A gallium nitride transistor has a carbon-doped layer beneath its channel. In this one-dimensional model, holes can move through the layer but cannot cross the insulating gaps above and below it. The channel is held 20 V above the substrate for 500 s, then both are set to the same potential. Some electrons stay missing from the channel.

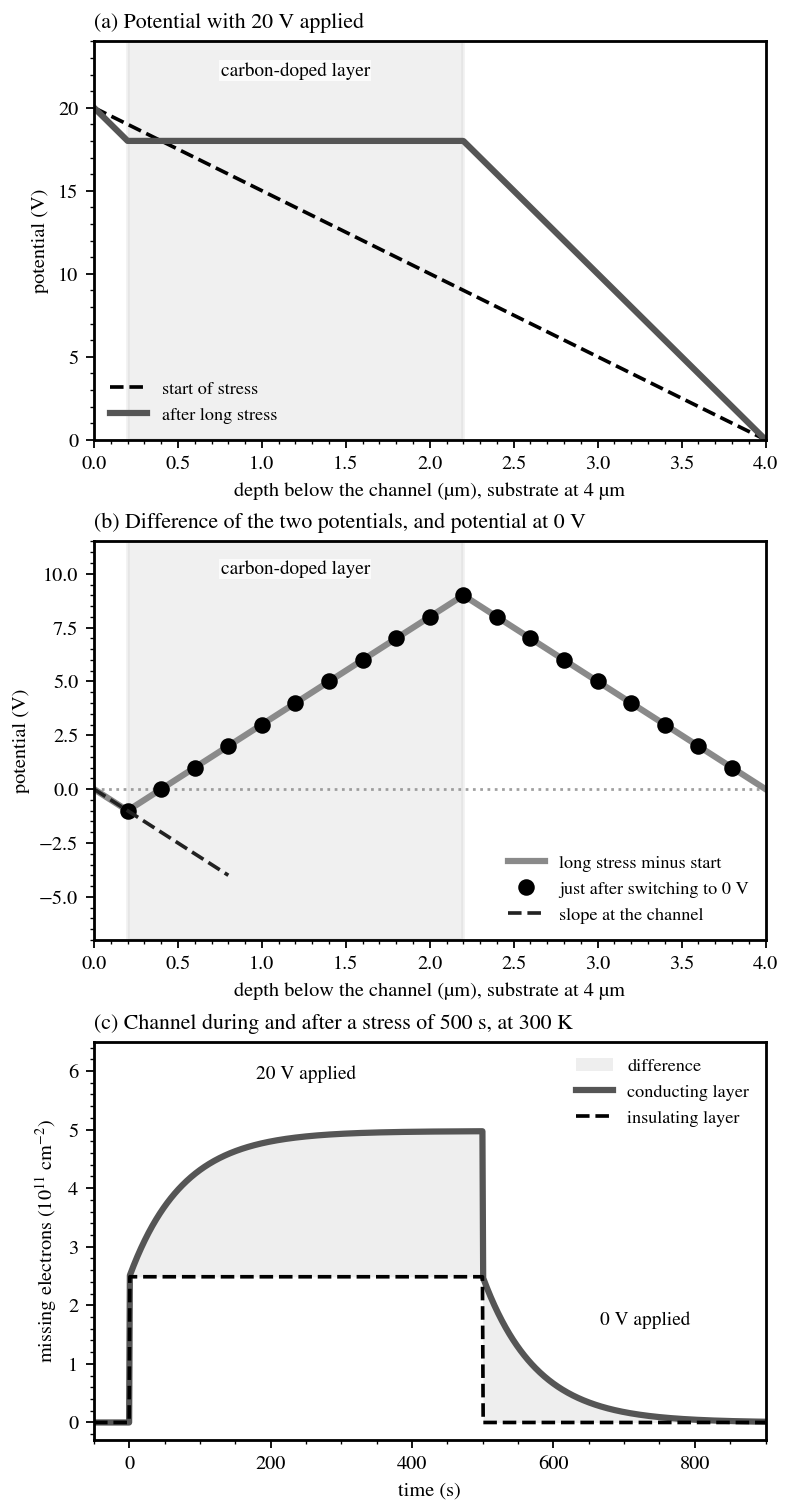

**1. Does the layer acquire a net charge during the stress?**

Compare the slopes of the solid line in (a) on either side of the shaded layer. They are equal, so the same field enters and leaves. By Gauss's law, the layer is neutral overall. Holes have only shifted downward, leaving a negative upper face and a positive lower one, until the field between them vanished.

**2. How can a neutral layer keep electrons out of the channel at 0 V?**

Follow the dots in (b). The separated charges make the potential rise across the layer, but both ends of the stack are held at zero. The potential must therefore fall in the gaps. The fall beside the channel is a field pointing away from it, which requires positive charge there: missing electrons.

The dashed guide falls at 5 V/µm, half the slope of the solid line in the upper gap of (a). Half the loss should therefore survive the switch; check the solid curve in (c) at 500 s.

**3. Why does the loss then disappear?**

Inside the layer, the rising potential in (b) means a field toward the channel. It drives holes back up, shrinking the very charge separation that produces it. Hence the fading tail in (c).

**4. Suppose the layer were centred, with 1 µm gaps on both sides. Would the channel lose more electrons?**

No. After long stress, the full 20 V still falls across 2 µm of gap, so the face charges are unchanged. At 0 V the slope beside the channel is also unchanged, but it now continues for 1 µm. The dip in (b) would deepen to −5 V, while the loss in (c) stayed the same: the channel's charge follows the slope, not the depth of the dip.